# Density-independent kernels of the Wang–Teter family

## 1. Premises and conventions

We use Hartree atomic units, $\hbar=m_e=1$. The electrons are non-interacting, spin-unpolarised and at zero temperature, and $T_s[n]$ is the lowest kinetic energy they can have with density $n(\mathbf r)$. Unless stated otherwise, $N$ electrons occupy a periodic box of volume $\Omega$, large enough for sums over occupied states to become integrals. The mean density is $n_0=N/\Omega$, and angle brackets denote averages over the box. Fourier coefficients are defined by

$$f(\mathbf r)=\sum_{\mathbf q}f_{\mathbf q}\,e^{i\mathbf q\cdot\mathbf r},\qquad f_{\mathbf q}=\langle f\,e^{-i\mathbf q\cdot\mathbf r}\rangle .$$

For real functions $f_{-\mathbf q}=f_{\mathbf q}^*$, and Parseval's theorem reads $\langle fg\rangle=\sum_{\mathbf q}f_{-\mathbf q}\,g_{\mathbf q}$.

In the uniform gas, each plane wave with $k<k_F$ holds two electrons. Counting these states and averaging $k^2/2$ over them gives the density and the kinetic energy per electron:

$$n_0=\frac{k_F^3}{3\pi^2},\qquad t_0=\frac{3}{10}k_F^2=C_{TF}\,n_0^{2/3},\qquad C_{TF}=\frac{3}{10}(3\pi^2)^{2/3}.$$

The Wang–Teter family consists of the model functionals

$$T[n]=T_{TF}[n]+T_W[n]+T_{NL}[n], \tag{1}$$

whose Thomas–Fermi, von Weizsäcker and nonlocal terms are

$$T_{TF}=C_{TF}\int n^{5/3}\,d^3r,\qquad T_W=\frac18\int\frac{|\nabla n|^2}{n}\,d^3r,$$

$$T_{NL}=C_{TF}\iint n^a(\mathbf r)\,w(\mathbf r-\mathbf r')\,n^b(\mathbf r')\,d^3r\,d^3r' .$$

The exponents $a$ and $b$ are positive constants. The kernel is written as $w(\mathbf r)=\Omega^{-1}\sum_{\mathbf q}\tilde w(q)\,e^{i\mathbf q\cdot\mathbf r}$, where $\tilde w$ is a real, bounded function of $q=|\mathbf q|$. The kernel is *density-independent*: it contains $n_0$ as a fixed parameter, which is not varied when $n(\mathbf r)$ is varied.

We determine $\tilde w$ from two requirements.

- **Uniform gas:** $T[n_0]=Nt_0$.
- **Linear response:** minimising $T$ in a weak static potential gives the same first-order density change as the Schrödinger equation.

We assume that $T_s$ has a second-order expansion about the uniform density.

## 2. From response to curvature

Write $n=n_0+\delta n$ at fixed $N$, so that $\langle\delta n\rangle=0$.

> **Predict.** Does the kinetic energy change at first order in $\delta n$? Can two different wave vectors be coupled at second order?

By translation invariance, the first functional derivative at the uniform density is a constant. It multiplies $\int\delta n\,d^3r=0$, so there is no first-order term. The second derivative depends on $\mathbf r-\mathbf r'$, so it pairs each $\mathbf q$ with $-\mathbf q$ and with no other wave vector. With isotropy, the expansion of $T$, or of $T_s$, takes the form

$$T[n_0+\delta n]=T[n_0]+\frac{\Omega}{2}\sum_{\mathbf q\ne0}K(q)\,|\delta n_{\mathbf q}|^2+\dots \tag{2}$$

We call $K(q)$ the curvature of the functional.

A weak potential $v$ of zero mean adds the energy $\Omega\sum_{\mathbf q}v_{\mathbf q}\,\delta n_{-\mathbf q}$. Set the derivative of the total energy with respect to $\delta n_{-\mathbf q}$ to zero. This coefficient occurs twice in the sum (2), so the condition is $K\,\delta n_{\mathbf q}+v_{\mathbf q}=0$, a minimum when $K>0$. The response function $\chi$, defined by $\delta n_{\mathbf q}=\chi(q)\,v_{\mathbf q}$, is therefore

$$\chi(q)=-\frac{1}{K(q)} . \tag{3}$$

The response requirement thus says that $T$ and $T_s$ must have the same curvature.

## 3. The target: the Lindhard function

The unperturbed orbitals are $\psi_{\mathbf k}=\Omega^{-1/2}e^{i\mathbf k\cdot\mathbf r}$, with energies $\epsilon_{\mathbf k}=k^2/2$. First-order perturbation theory gives

$$\delta\psi_{\mathbf k}=\sum_{\mathbf q\neq0}\frac{v_{\mathbf q}}{\epsilon_{\mathbf k}-\epsilon_{\mathbf k+\mathbf q}}\,\psi_{\mathbf k+\mathbf q},\qquad \delta n=2\sum_{k<k_F}\left(\psi_{\mathbf k}^*\,\delta\psi_{\mathbf k}+\text{c.c.}\right).$$

> **Predict.** What numerical factor stands in front of the sum over $\mathbf k$ in the response function?

The factor is 4. Spin supplies one factor of 2. The complex conjugate supplies a term with denominator $\epsilon_{\mathbf k}-\epsilon_{\mathbf k-\mathbf q}$, which equals the first term after the substitution $\mathbf k\to-\mathbf k$. The response of the non-interacting gas is

$$\chi_0(q)=4\,\mathcal P\!\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,\frac{1}{\epsilon_{\mathbf k}-\epsilon_{\mathbf k+\mathbf q}} .$$

Where the denominator vanishes inside the Fermi sphere, both states are occupied. Terms with both states occupied cancel in pairs under $\mathbf k\to-\mathbf k-\mathbf q$, which reverses the denominator. The principal value $\mathcal P$ carries out this cancellation.

Let $u$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$. The denominator is $-(kqu+q^2/2)$, and the angular integration gives

$$\chi_0=-\frac{1}{\pi^2}\int_0^{k_F}k^2\,dk\;\mathcal P\!\int_{-1}^{1}\frac{du}{kqu+q^2/2}=-\frac{1}{\pi^2q}\int_0^{k_F}k\,\ln\left|\frac{q+2k}{q-2k}\right|dk .$$

Introduce $x=k/k_F$ and $\eta=q/(2k_F)$. Then

$$\chi_0=-\frac{k_F}{\pi^2}F_L(\eta),\qquad F_L(\eta)=\frac{1}{2\eta}\int_0^1x\,\ln\left|\frac{\eta+x}{\eta-x}\right|dx .$$

The integrand has the antiderivative $\tfrac12(x^2-\eta^2)\ln|(\eta+x)/(\eta-x)|+\eta x$, which is continuous at $x=\eta$ and zero at $x=0$. Its value at $x=1$ yields the Lindhard function,

$$F_L(\eta)=\frac12+\frac{1-\eta^2}{4\eta}\ln\left|\frac{1+\eta}{1-\eta}\right| . \tag{4}$$

By (3), the curvature of $T_s$ is

$$K_s(q)=\frac{\pi^2}{k_F}\,\frac{1}{F_L(\eta)} . \tag{5}$$

> **Predict.** Replace $\eta$ by $1/\eta$ in (4). What happens to the second term, and how can that shorten the work of finding both limits?

The logarithm is unchanged and its prefactor changes sign, so $F_L(\eta)+F_L(1/\eta)=1$. One series then serves for both limits. For $\eta<1$, insert $\ln[(1+\eta)/(1-\eta)]=2\sum_{j\ge0}\eta^{2j+1}/(2j+1)$ and collect powers. The reflection rule gives the series for $\eta>1$:

$$F_L=1-\sum_{j\ge1}\frac{\eta^{2j}}{4j^2-1}\quad(\eta\le1),\qquad F_L=\sum_{j\ge1}\frac{\eta^{-2j}}{4j^2-1}\quad(\eta\ge1). \tag{6}$$

The sum $\sum_{j\ge1}1/(4j^2-1)$ telescopes to $1/2$, so the two series meet at $F_L(1)=1/2$. They show that $F_L$ is continuous and that $0<F_L\le1$.

For small $\eta$ we have $F_L=1-\eta^2/3+\dots$, and for large $\eta$ we have $F_L=[1+1/(5\eta^2)+\dots]/(3\eta^2)$. Taking reciprocals,

$$\frac1{F_L}=1+\frac{\eta^2}{3}+O(\eta^4)\quad(\eta\to0),\qquad \frac1{F_L}=3\eta^2-\frac35+O(\eta^{-2})\quad(\eta\to\infty). \tag{7}$$

## 4. What the first two terms supply

Put $n=n_0(1+s)$, so that $\langle s\rangle=0$ and $n_0^2\langle s^2\rangle=\sum_{\mathbf q\ne0}|\delta n_{\mathbf q}|^2$.

> **Predict.** Which power of $q$ appears in the curvature of $T_{TF}$, and which in that of $T_W$?

The Thomas–Fermi term contains no gradient, so its curvature is independent of $q$. The binomial series gives

$$T_{TF}=C_{TF}\,\Omega\,n_0^{5/3}\left[1+\frac59\langle s^2\rangle+\dots\right].$$

Comparison with (2) yields

$$K_{TF}=\frac{10}{9}C_{TF}\,n_0^{-1/3}=\frac{k_F^2}{3n_0}=\frac{\pi^2}{k_F} . \tag{8}$$

The numerator of the von Weizsäcker integrand is already of second order, so we may set $n=n_0$ in its denominator. Each gradient brings one factor of $q$, and $T_W=(\Omega/8n_0)\sum_{\mathbf q}q^2|\delta n_{\mathbf q}|^2+\dots$. Hence

$$K_W=\frac{q^2}{4n_0}=\frac{k_F^2\eta^2}{n_0}=3\eta^2K_{TF} . \tag{9}$$

Equation (7) can now be read in terms of these two functionals. At small $q$, the curvature of $T_s$ is that of $T_{TF}+\tfrac19T_W$ through order $\eta^2$. At large $q$, it is that of $T_W-\tfrac35T_{TF}$ through the constant term.

Subtracting (8) and (9) from (5) leaves the curvature that the nonlocal term must supply:

$$K_s-K_{TF}-K_W=K_{TF}\,G(\eta),\qquad G(\eta)=\frac1{F_L(\eta)}-3\eta^2-1 . \tag{10}$$

## 5. Solving for the kernel

Insert the Fourier series of $w$ into $T_{NL}$. Each spatial integration produces a factor $\Omega$ and one Fourier coefficient, so

$$T_{NL}=C_{TF}\,\Omega\sum_{\mathbf q}\tilde w(q)\,(n^a)_{-\mathbf q}\,(n^b)_{\mathbf q} . \tag{11}$$

> **Predict.** What does the uniform-gas requirement impose on $\tilde w$? After imposing it, to what order must $n^a$ and $n^b$ be expanded?

For the uniform density, $T_{TF}=Nt_0$, $T_W=0$ and $T_{NL}=C_{TF}\,\Omega\,n_0^{a+b}\,\tilde w(0)$. The requirement is therefore

$$\tilde w(0)=0 . \tag{12}$$

This removes the term $\mathbf q=0$ from (11). In each remaining term both factors vanish for the uniform density, so it suffices to expand each to first order:

$$(n^a)_{\mathbf q}=a\,n_0^{a-1}\,\delta n_{\mathbf q}+\dots,\qquad (n^b)_{\mathbf q}=b\,n_0^{b-1}\,\delta n_{\mathbf q}+\dots\qquad(\mathbf q\ne0).$$

Substituting in (11) and allowing for the factor $1/2$ in (2), we find

$$K_{NL}(q)=2ab\,C_{TF}\,n_0^{a+b-2}\,\tilde w(q) .$$

> **Predict.** Equate this to (10), using the first form of $K_{TF}$ in (8). Which coefficient and which power of $n_0$ appear in $\tilde w$?

The equation is $2ab\,n_0^{a+b-2}\,\tilde w=\tfrac{10}{9}n_0^{-1/3}G$, and its solution is

$$\boxed{\;\tilde w(q)=\frac{5}{9ab}\,n_0^{5/3-a-b}\left[\frac1{F_L(\eta)}-3\eta^2-1\right]\;} \tag{13}$$

We check that this kernel satisfies the premises. By (7), $G=-\tfrac83\eta^2+O(\eta^4)$ at small $\eta$, so (13) joins continuously onto (12). At large $\eta$, $G\to-\tfrac35-1=-\tfrac85$, and the kernel tends to the constant

$$w_\infty=-\frac{8}{9ab}\,n_0^{5/3-a-b} . \tag{14}$$

Since $F_L$ is continuous and positive, $G$ is continuous. A continuous function on $\eta\ge0$ with a finite limit at infinity is bounded, as required.

A single dip, with its minimum just below $q=2k_F$, separates the two limits in the plot of $G$ against $\eta$. The curve falls from zero, overshoots $-8/5$, rises steeply through $G(1)=-2$ and then approaches $-8/5$ from below. By (13), every kernel of the family has this shape, since at fixed $n_0$ the exponents change only the positive factor that multiplies $G$.

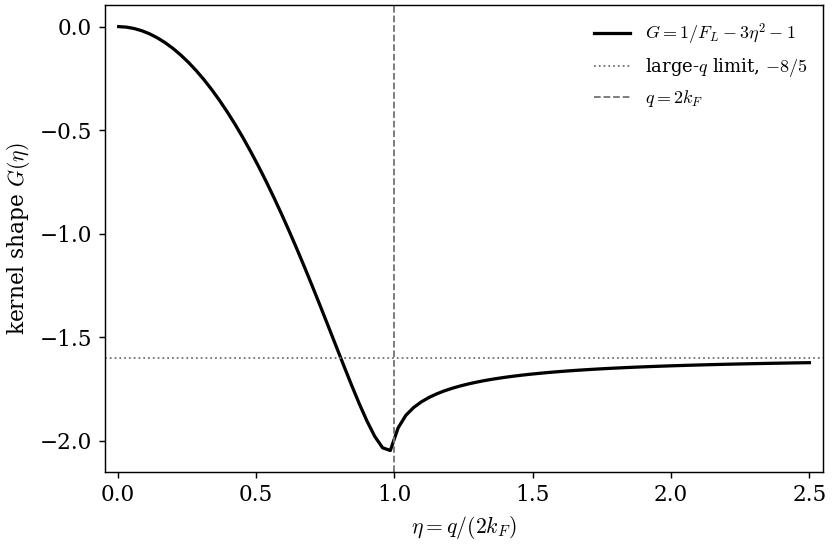

Every positive pair $(a,b)$ thus has a kernel that reproduces the Lindhard response at all $q\neq0$. Linear response does not select the exponents.

## 6. The large-wave-vector limit for a localised density

To probe $w_\infty$, we move the Fourier weight of the density to large $q$. In this section the box is replaced by all space, and $n_0$ remains a fixed parameter of the kernel. Take a localised density with finite $T_{TF}$ and $T_W$, and with $n^a$ and $n^b$ square-integrable. Compress it at fixed electron number:

$$n_\lambda(\mathbf r)=\lambda^3n(\lambda\mathbf r),\qquad\lambda\to\infty .$$

Changing the integration variable to $\lambda\mathbf r$ shows that $T_{TF}[n_\lambda]=\lambda^2T_{TF}[n]$ and $T_W[n_\lambda]=\lambda^2T_W[n]$.

> **Predict.** For which value of $a+b$ does the nonlocal term also grow as $\lambda^2$?

Let $A(\mathbf p)=\int n^a e^{-i\mathbf p\cdot\mathbf r}d^3r$, and let $B(\mathbf p)$ be the same transform of $n^b$. The transform of $n_\lambda^a$ is $\lambda^{3a-3}A(\mathbf q/\lambda)$, and likewise for $n_\lambda^b$. With $\mathbf q=\lambda\mathbf p$, the infinite-space form of (11) becomes

$$T_{NL}[n_\lambda]=C_{TF}\,\lambda^{3(a+b)-3}\int\frac{d^3p}{(2\pi)^3}\,\tilde w(\lambda p)\,A^*(\mathbf p)\,B(\mathbf p) .$$

For every $p>0$, $\tilde w(\lambda p)\to w_\infty$. The kernel is bounded, and $A^*B$ is integrable by the Cauchy–Schwarz inequality. The dominated convergence theorem therefore lets us take the limit inside the integral. Parseval's theorem then gives

$$\lim_{\lambda\to\infty}\frac{T_{NL}[n_\lambda]}{\lambda^{3(a+b)-3}}=C_{TF}\,w_\infty\int n^{a+b}\,d^3r . \tag{15}$$

The growth is as $\lambda^2$ when $a+b=5/3$. For this sum, $n_0$ drops out of (14), and the right side of (15) becomes $-8T_{TF}[n]/(9ab)$. Adding the other two terms,

$$\boxed{\;\lim_{\lambda\to\infty}\frac{T[n_\lambda]}{\lambda^2}=T_W[n]+\left(1-\frac{8}{9ab}\right)T_{TF}[n]\qquad\left(a+b=\tfrac53\right)\;} \tag{16}$$

For the symmetric pair $a=b=5/6$, the coefficient of $T_{TF}$ is $-7/25$.

> **Predict.** Which exponents turn (16) into $T_W-\tfrac35T_{TF}$, the combination found from the Lindhard function at large $q$?

The condition $1-8/(9ab)=-3/5$ gives $ab=5/9$. With their sum and product known, $a$ and $b$ are the two roots of $y^2-\tfrac53y+\tfrac59=0$. The discriminant is $5/9$, so

$$\boxed{\;a,b=\frac{5\pm\sqrt5}{6}\;} \tag{17}$$

Numerically these are 1.206 and 0.461. Their order has no effect, because $w(\mathbf r)=w(-\mathbf r)$.

## 7. The same limit for a periodic density

> **Predict.** By (13), every pair of exponents gives the curvature $(3\eta^2-\tfrac35)K_{TF}$ at large $q$. Yet the right side of (16) has curvature $[3\eta^2+1-8/(9ab)]K_{TF}$, which depends on the exponents. Which Fourier component accounts for the difference?

It is the component $\mathbf q=0$. Return to the box, take a smooth positive periodic density of mean $n_0$, and shorten its period by forming $n(\lambda\mathbf r)$ with integer $\lambda$. Each Fourier coefficient moves from $\mathbf q$ to $\lambda\mathbf q$. The mean stays at $\mathbf q=0$, where the kernel vanishes. In the limit, (11) is therefore $w_\infty$ times a Parseval sum with its zero term missing:

$$T_{NL}\to C_{TF}\,w_\infty\,\Omega\left[\langle n^{a+b}\rangle-\langle n^a\rangle\langle n^b\rangle\right]. \tag{18}$$

Expand each average with $\langle n^a\rangle=n_0^a[1+\tfrac12a(a-1)\langle s^2\rangle+\dots]$. Since

$$(a+b)(a+b-1)-a(a-1)-b(b-1)=2ab,$$

the bracket in (18) is $ab\,n_0^{a+b}\langle s^2\rangle$ at second order. By (14), the exponents cancel and leave $-\tfrac89C_{TF}\,\Omega\,n_0^{5/3}\langle s^2\rangle$. This is $-8/5$ times the second-order Thomas–Fermi energy, as the Lindhard function demands.

For $a+b=5/3$, the first average in (18) reproduces the nonlocal part of (16). The subtracted product is

$$\langle n^a\rangle\langle n^b\rangle=n_0^{5/3}\left[1+\left(\frac59-ab\right)\langle s^2\rangle+\dots\right].$$

Its second-order term vanishes when $ab=5/9$. For the exponents (17), the subtracted product thus contributes no curvature, and the local form (16) carries the large-$q$ Lindhard curvature by itself.

The ranges of the results follow from their premises. Equation (13) makes $T$ agree with $T_s$ through second order in $\delta n$ about the uniform, spin-unpolarised, zero-temperature gas of density $n_0$. Equation (16) is a limit of the model functional for localised densities at fixed $n_0$. Equation (18) is its counterpart for periodic densities.

## 8. The Smargiassi–Madden choice

Set $a=b=1/2$. Equation (13) becomes

$$C_{TF}\,\tilde w(q)=\frac{20}{9}\,t_0\,G(\eta) . \tag{19}$$

> **Predict.** Does (16) apply to this choice?

It does not, because $a+b=1$. Equation (15) applies, and $\int n^{a+b}d^3r$ is now the electron number $N$. Under compression of a localised density, $T_{NL}$ tends to the constant $-\tfrac{32}{9}Nt_0$, so $T[n_\lambda]/\lambda^2\to T_W[n]+T_{TF}[n]$.

In the box, write $\phi=\sqrt n$. Then $T_W=\tfrac12\int|\nabla\phi|^2d^3r=\Omega\sum_{\mathbf q}\tfrac12q^2|\phi_{\mathbf q}|^2$, and (11) is also a sum over $|\phi_{\mathbf q}|^2$. Using $\tfrac12q^2=\tfrac{20}{9}t_0\cdot3\eta^2$, we can combine the two:

$$T=T_{TF}+\frac{20}{9}\,t_0\,\Omega\sum_{\mathbf q\ne0}\left[\frac1{F_L(\eta)}-1\right]|\phi_{\mathbf q}|^2 . \tag{20}$$

No expansion in $\delta n$ was used here. Because $0<F_L\le1$, no term of the sum is negative, and $T\ge T_{TF}$ for this choice at any amplitude of the density variation.

## 9. Numerical illustration: a model of liquid lithium

Model the valence electrons of liquid lithium as a gas with one electron per ion and an assumed mean density $n_0$ = 0.045 Å⁻³. Represent the effect of the ions by a single static density wave,

$$\phi(z)=\sqrt{n_0}\left[\sqrt{1-c^2}+\sqrt2\,c\cos qz\right],$$

with an assumed wave number $q$ = 2.5 Å⁻¹ and an assumed amplitude $c$ = 0.1. The results below are those of this model. The form of $\phi$ ensures $\langle\phi^2\rangle=n_0$, and $\phi$ is positive because $c^2<1/3$.

The two coefficients at $\pm\mathbf q$ each have $|\phi_{\pm\mathbf q}|^2=n_0c^2/2$. Define the energy $E_c=\tfrac{20}{9}t_0c^2$. The changes per electron from the uniform gas are then

$$\frac{T_W}{N}=3\eta^2E_c,\qquad\frac{T_{NL}}{N}=G(\eta)\,E_c,$$

$$\frac{\Delta T_{TF}}{N}=t_0\left[\frac1{2\pi}\int_0^{2\pi}\left(\sqrt{1-c^2}+\sqrt2\,c\cos\theta\right)^{10/3}d\theta-1\right].$$

To first order in $c$, the density wave has $\delta n_{\pm\mathbf q}=\sqrt2\,c\,n_0$. Equations (2), (5) and (8) give the second-order change of $T_s$ per electron as $2c^2n_0K_s=E_c/F_L$.

Restoring units through $t_0=3\hbar^2k_F^2/(10m_e)$, we obtain $k_F$ = 1.10 Å⁻¹, $t_0$ = 2.77 eV and $E_c$ = 61.5 meV. The wave lies at $\eta$ = 1.136, where $F_L$ = 0.324 and $1/F_L$ = 3.09, while $1+3\eta^2$ = 4.87.

> **Predict.** Does $T_{TF}+T_W$ lie above or below the Lindhard value for this wave? What sign must the nonlocal term have?

Since $1+3\eta^2$ exceeds $1/F_L$, the two terms together give too large a curvature. The nonlocal term is negative, with $G$ = −1.78.

| Contribution | Change per electron (meV) |
|---|---|
| Thomas–Fermi | 61.0 |
| von Weizsäcker | 238.1 |
| Nonlocal, $a=b=1/2$ | -109.8 |
| Sum of the three terms | 189.4 |
| Second-order Lindhard value, $E_c/F_L$ | 189.9 |

The Thomas–Fermi term alone gives 0.321 times the second-order Lindhard value. Adding the von Weizsäcker term raises the ratio to 1.58, and adding the nonlocal term brings it to 0.997. The von Weizsäcker and nonlocal terms are proportional to $c^2$, so the remaining difference of 0.50 meV equals $E_c-\Delta T_{TF}/N$ and comes from the orders beyond $c^2$ in the Thomas–Fermi term.